# Core-correlating exponents and the weighted core-valence optimum

A two-electron ion has nuclear charge $Z$, a fixed point nucleus and a nonrelativistic Hamiltonian. In atomic units (energies in hartree, lengths in bohr, Gaussian exponents in bohr$^{-2}$)

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .$$

The correlation energy $E_c$ is the ground-state energy minus the restricted Hartree–Fock (HF) energy, which is the minimum over products $\varphi(1)\varphi(2)$. Two questions come first: how does $E_c$ depend on $Z$, and how do the exponents that recover it depend on $Z$? A third follows: where should an exponent sit when it must serve two kinds of correlation at once?

## 1. Remove the nuclear charge

Set $\mathbf r=\boldsymbol\rho/Z$. Each Laplacian gains a factor $Z^2$, each attraction $Z/r$ becomes $Z^2/\rho$, and the repulsion becomes $Z/\rho_{12}$. Hence

$$H=Z^2\left(H_0+\frac{\lambda}{\rho_{12}}\right),\qquad \lambda=\frac1Z,$$

where $H_0$ describes two independent electrons at unit nuclear charge.

**Predict:** which power of $Z$ will the second-order energy carry?

The ground level of $H_0$ is isolated and nondegenerate, and $1/\rho_{12}$ is a bounded perturbation relative to $H_0$, so the energy is a power series in $\lambda$ near $\lambda=0$:

$$E=Z^2\left(e_0+e_1\lambda+e_2\lambda^2+O(\lambda^3)\right)=e_0Z^2+e_1Z+e_2+O(1/Z).$$

The second-order term carries no power of $Z$. The HF solution is taken on the smooth branch that starts from the same product at $\lambda=0$. It shares $e_0=-1$ and the first-order average $e_1=\langle1/\rho_{12}\rangle=5/8$, so

$$E_c=e_2-e_2^{\rm HF}+O(1/Z).$$

The correlation energy therefore tends to a constant. Its value needs both second-order coefficients.

## 2. One functional for both coefficients

Let $\psi_0=e^{-\rho_1-\rho_2}/\pi$, let $\langle\cdot\rangle$ denote the average over $\psi_0^2$, and take the trial function $\psi_0(1+\lambda F)$ with real $F$. Because $(H_0-e_0)\psi_0=0$,

$$(H_0-e_0)(\psi_0F)=-\frac{1}{2\psi_0}\nabla\cdot(\psi_0^2\nabla F),$$

with $\nabla$ acting on all six coordinates. Multiplying by $\psi_0F$ and integrating by parts gives $\frac12\langle|\nabla F|^2\rangle$. The coefficient of $\lambda^2$ in the Rayleigh quotient is then

$$\mathcal E[F]=\tfrac12\langle|\nabla F|^2\rangle+2\left\langle F\left(\frac1{\rho_{12}}-\frac58\right)\right\rangle .$$

Its minimum over all admissible $F$ is $e_2$.

**Predict:** which restriction on $F$ turns this minimum into $e_2^{\rm HF}$?

A product $\varphi(1)\varphi(2)$ with $\varphi=\varphi_0(1+\lambda g+\dots)$ has the first-order part $F=g(\rho_1)+g(\rho_2)$. Its second-order part does not contribute at order $\lambda^2$, since $(H_0-e_0)\psi_0=0$. So HF minimises the same functional over sums of one-electron functions.

### The Hartree–Fock coefficient

Write $n(r)=4r^2e^{-2r}$ for the radial density of one electron and

$$v(r)=\frac1r-e^{-2r}\left(1+\frac1r\right)$$

for the potential of the other. The functional becomes

$$\mathcal E=\int_0^\infty n\left[g'^2+4g\left(v-\tfrac58\right)\right]dr .$$

Its Euler equation is $(ng')'=2n(v-\frac58)$. With

$$C(r)=\int_0^r n\left(v-\tfrac58\right)dx
=e^{-2r}\left(\tfrac54r^2-\tfrac34r-\tfrac38\right)+e^{-4r}\left(r^2+\tfrac32r+\tfrac38\right),$$

regularity at the origin gives $ng'=2C$. Multiplying the Euler equation by $g$ and integrating by parts shows that the linear term equals $-2\int ng'^2dr$. Therefore

$$e_2^{\rm HF}=-\int_0^\infty n g'^2\,dr=-\int_0^\infty\frac{e^{2r}C^2}{r^2}\,dr=\frac9{32}\ln\frac34-\frac{13}{432}.$$

This is −0.11100 hartree.

### The full coefficient

For the full minimum, take trial functions that include the interelectronic distance. Use $s=\rho_1+\rho_2$, $t=\rho_2-\rho_1$ and $u=\rho_{12}$. For functions even in $t$ the average is

$$\langle f\rangle=2\int_0^\infty ds\,e^{-2s}\int_0^s du\int_0^u dt\;u(s^2-t^2)f .$$

The angle $\theta$ between the position vectors obeys

$$1-\cos\theta=\frac{2(u^2-t^2)}{s^2-t^2},\qquad 1+\cos\theta=\frac{2(s^2-u^2)}{s^2-t^2}.$$

These give the scalar products of $\nabla s$, $\nabla t$ and $\nabla u$, and hence

$$\tfrac12|\nabla F|^2=F_s^2+F_t^2+F_u^2+\frac{2F_u\left[s(u^2-t^2)F_s+t(s^2-u^2)F_t\right]}{u(s^2-t^2)} .$$

Expand $F=\sum_i c_if_i$ in monomials $s^pt^qu^m$ with $p=0,\dots,4$, $q=0,2$ and $m=0,\dots,3$, leaving out the constant. All integrals reduce to

$$\int_0^\infty ds\int_0^sdu\int_0^udt\;e^{-2s}s^pt^qu^m=T(q,m)\frac{(p+q+m+2)!}{2^{p+q+m+3}},\quad T(q,m)=\frac1{(q+1)(q+m+2)} .$$

For two monomials, the second marked by primes, put $Q=q+q'$, $M=m+m'$ and $L=p+p'+Q+M$. The matrix of the gradient term is

$$\begin{aligned}
S={}&\frac{2(L+3)!}{2^{L+4}}\Big\{pp'[T(Q,M{+}1)-T(Q{+}2,M{+}1)]\\
&+qq'[T(Q{-}2,M{+}1)-T(Q,M{+}1)]\\
&+mm'[T(Q,M{-}1)-T(Q{+}2,M{-}1)]\\
&+(pm'+mp')[T(Q,M{+}1)-T(Q{+}2,M{-}1)]\\
&+(qm'+mq')[T(Q,M{-}1)-T(Q,M{+}1)]\Big\}.
\end{aligned}$$

With $l=p+q+m$, the linear term has the components

$$h=\frac{2(l+4)!}{2^{l+5}}[T(q,m)-T(q{+}2,m)]-\frac58\,\frac{2(l+5)!}{2^{l+6}}[T(q,m{+}1)-T(q{+}2,m{+}1)].$$

**Predict:** what is the minimum of $c^{\mathsf T}Sc+2h^{\mathsf T}c$?

Setting the gradient to zero gives $c=-S^{-1}h$, so the minimum is $-h^{\mathsf T}S^{-1}h$. In this trial space it equals −0.15764 hartree, an upper bound to $e_2$. Subtracting the HF coefficient gives

$$\lim_{Z\to\infty}E_c=e_2-e_2^{\rm HF},$$

with the value −0.0466 hartree from this trial space, again as an upper bound. No factor of $Z$ remains.

## 3. Let the Gaussian exponents follow

A primitive Gaussian has the radial form $r^\ell e^{-\zeta r^2}$. Under $r=\rho/Z$ its exponential becomes $e^{-\eta\rho^2}$ with

$$\eta=\frac{\zeta}{Z^2}.$$

This is a change of variable. To make it a statement about optimal exponents, the position of the energy minimum in $\eta$ must also become independent of $Z$ at leading order.

Take a normalised reference $\Phi_0$ and orthonormal doubly excited configurations $\Phi_I$, all fixed in scaled coordinates by their $\eta$ values. The one-electron operator $H_0$ does not connect $\Phi_0$ to double excitations built from orbitals orthogonal to the reference orbital. Define

$$D_{IJ}=\langle\Phi_I|H_0-\langle\Phi_0|H_0|\Phi_0\rangle|\Phi_J\rangle,\qquad V_I=\langle\Phi_I|1/\rho_{12}|\Phi_0\rangle,$$

with $D$ positive definite. Eliminating the excited coefficients from the eigenvalue equation lowers the scaled reference energy by $\lambda^2V^{\mathsf T}D^{-1}V+O(\lambda^3)$. Multiplication by $Z^2$ gives

$$E_c^{\rm basis}(\zeta,Z)=e(\eta)+O(1/Z),\qquad e(\eta)=-V^{\mathsf T}D^{-1}V .$$

Here $E_c^{\rm basis}$ is measured from the energy of the chosen reference.

**Predict:** if $e(\eta)$ has a minimum at $\eta_*$ with positive curvature, where is the minimum in $\zeta$?

By the implicit function theorem the scaled minimum moves from $\eta_*$ by $O(1/Z)$. Therefore

$$\boxed{\zeta_{\rm opt}=Z^2\eta_*\left[1+O(1/Z)\right]}$$

The energy recovered tends to a constant while the exponent that recovers it grows as $Z^2$.

### A case that can be followed by hand

Let the reference orbital be one $s$ Gaussian with scaled exponent $\beta$. Its one-electron energy is $\frac32\beta-2\sqrt{2\beta/\pi}$, which is minimal at $\beta=8/(9\pi)$ with the value $-4/(3\pi)$. Add one $p$ shell of exponent $\eta$, whose one-electron energy is $\frac52\eta-\frac43\sqrt{2\eta/\pi}$.

The singlet of total angular momentum zero is $\frac1{\sqrt3}\sum_m p_m(1)p_m(2)$, with real $p_m$. Three equal exchange integrals $K$ contribute, so $V=\sqrt3K$. The multipole expansion leaves the dipole term. With normalised radial functions $R_s=N_se^{-\beta r^2}$ and $R_p=N_pre^{-\eta r^2}$, writing the smaller radius as $xr$ gives

$$K=\frac{2N_s^2N_p^2}{3}\int_0^1dx\,x^4\int_0^\infty dr\,r^6e^{-(\beta+\eta)(1+x^2)r^2},$$

where

$$N_s^2=\frac{4(2\beta)^{3/2}}{\sqrt\pi},\qquad N_p^2=\frac{8(2\eta)^{5/2}}{3\sqrt\pi}.$$

The radial integral is $\frac{15}{16}\sqrt\pi\,[(\beta+\eta)(1+x^2)]^{-7/2}$. The remaining integral is $\int_0^1x^4(1+x^2)^{-7/2}dx=1/(20\sqrt2)$. Hence

$$K=\frac{8\sqrt2}{3\sqrt\pi}\,\frac{\beta^{3/2}\eta^{5/2}}{(\beta+\eta)^{7/2}} .$$

The excitation energy of the pair is

$$\delta(\eta)=5\eta-\frac83\sqrt{\frac{2\eta}\pi}+\frac8{3\pi}\ge\frac{88}{45\pi}>0,$$

so that

$$e(\eta)=-\frac{3K^2}{\delta}=-\frac{128}{3\pi}\,\frac{\beta^3\eta^5}{(\beta+\eta)^7\delta(\eta)} .$$

A minimum lies at $\eta_*=$ 0.403, where $e(\eta_*)=$ −0.0302 hartree. The leading-order exponent of the $p$ shell is this $\eta_*$ times $Z^2$.

## 4. Why the logarithm is a useful variable

**Predict:** if $Z$ doubles, what happens to the leading-order energy curve drawn against $\ln\zeta$?

Since $\ln\zeta=\ln\eta+2\ln Z$, the curve shifts by $2\ln2$ without changing shape. Taylor expansion about its minimum gives

$$e=e_{\min}+k\left(\ln\zeta-\ln\zeta_{\rm opt}\right)^2+\dots,\qquad k=\frac12\left.\frac{d^2e}{d(\ln\eta)^2}\right|_{\eta_*}=\frac{\eta_*^2e''(\eta_*)}2 .$$

The first-derivative contribution vanishes at the minimum. For the $p$ shell above, $k$ is 0.0306 hartree, and it is independent of $Z$ at this order. A logarithmic variable thus separates the position of the minimum, which carries $2\ln Z$, from the stiffness, which does not carry $Z$.

The full leading-order energy $e(\eta)$ of the $p$ shell is compared here with its quadratic expansion in $\ln\eta$, with the reference exponent fixed at $\beta=$ 0.283 bohr$^{-2}$. The two curves agree closely around $\eta_*$, while farther out on either side the full energy rises more slowly than the parabola.

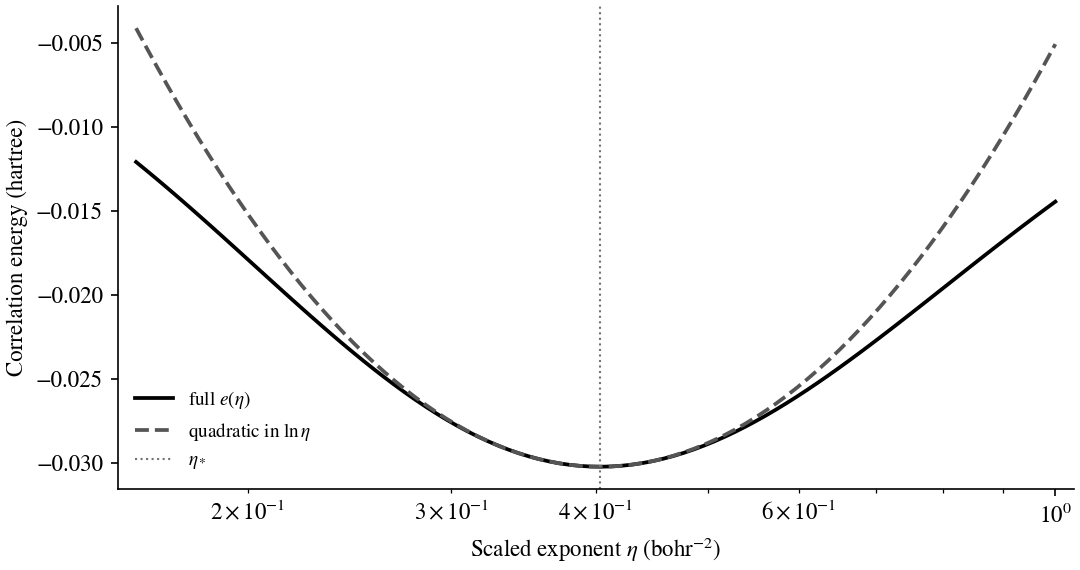

## 5. One exponent, two demands

An atom with at least two core electrons and at least one valence electron has core–core correlation, from pairs of core electrons, and core–valence correlation, from pairs with one electron of each kind. Let one added basis function have exponent $a$. The premise is now that both correlation energies are quadratic in $x=\ln a$ over the interval considered:

$$\begin{aligned}
E_{CV}&=E_{CV}^0+k_{CV}(x-\ln a_{CV})^2,\\
E_{CC}&=E_{CC}^0+k_{CC}(x-\ln a_{CC})^2 .
\end{aligned}$$

Both stiffnesses are positive. The quantity to minimise is $E_{CV}+wE_{CC}$, with weight $w\ge0$.

**Predict:** will the answer be a weighted arithmetic mean of the exponents, or a weighted geometric mean?

Differentiate with respect to $x$ and set the result to zero:

$$2k_{CV}(x-\ln a_{CV})+2wk_{CC}(x-\ln a_{CC})=0 .$$

Collecting the terms in $x$ gives

$$\boxed{\ln a_w=\frac{k_{CV}\ln a_{CV}+wk_{CC}\ln a_{CC}}{k_{CV}+wk_{CC}}}$$

The second derivative $2(k_{CV}+wk_{CC})$ is positive, so this is the minimum. With

$$f=\frac{wk_{CC}}{k_{CV}+wk_{CC}},\qquad a_w=a_{CV}^{1-f}a_{CC}^{f},$$

the optimum is a weighted geometric mean. The weight $w$ acts through its product with $k_{CC}$: a small $w$ can be offset by a stiff core–core curve.

**Predict:** how does $a_w$ respond if both separate optima grow by the factor $Z^2$ at fixed stiffnesses?

The powers $1-f$ and $f$ add to one, so $a_w$ grows by $Z^2$ too. If $a_{CC}$ alone grows by $Z^2$, then $a_w$ grows by $Z^{2f}$.

The price of the compromise follows by substitution:

$$\begin{aligned}
\Delta E_{CV}&=k_{CV}f^2\ln^2\frac{a_{CC}}{a_{CV}},\\
\Delta E_{CC}&=k_{CC}(1-f)^2\ln^2\frac{a_{CC}}{a_{CV}} .
\end{aligned}$$

Each is the energy lost relative to that component's own optimum.

## 6. Illustration: the Ca 3s3p core in a CaO gate-oxide film

Treat the calcium 3s and 3p electrons as the core in a model CaO gate-oxide film. This core has eight electrons, so the two-electron limit is not used for its energy. Its two optima and stiffnesses enter as parameters of the quadratic model.

For one added function per calcium atom, the assumed parameters are:

| Quantity | Core–valence | Core–core |
|---|---:|---:|
| Separate optimum, bohr$^{-2}$ | 1.2 | 3.5 |
| Stiffness, meV per CaO unit | 50 | 400 |

The assumed weight is $w=$ 0.01.

**Predict:** on which side of the logarithmic midpoint will the optimum lie?

Compare $wk_{CC}$, which is 4.00 meV, with $k_{CV}$. The core–valence term is stiffer after weighting, so the optimum lies nearer $a_{CV}$. The boxed formula gives $a_w=$ 1.30 bohr$^{-2}$, with $f=$ 0.0741.

Now repeat the calculation with $w=1$:

| Result | Assumed weight | $w=1$ |
|---|---:|---:|
| Optimal exponent, bohr$^{-2}$ | 1.30 | 3.11 |
| Core–valence loss, meV per CaO unit | 0.314 | 45.3 |
| Core–core loss, meV per CaO unit | 393 | 5.66 |

Equal weighting moves the function toward the core–core optimum and raises the core–valence loss. To set an energy scale, the compiled cohesive energy of CaO is 5.5 eV per atom (Doll 1996), hence 11.0 eV per CaO unit. The model's core–valence loss is 0.00286 percent of that energy at the assumed weight and 0.412 percent at $w=1$.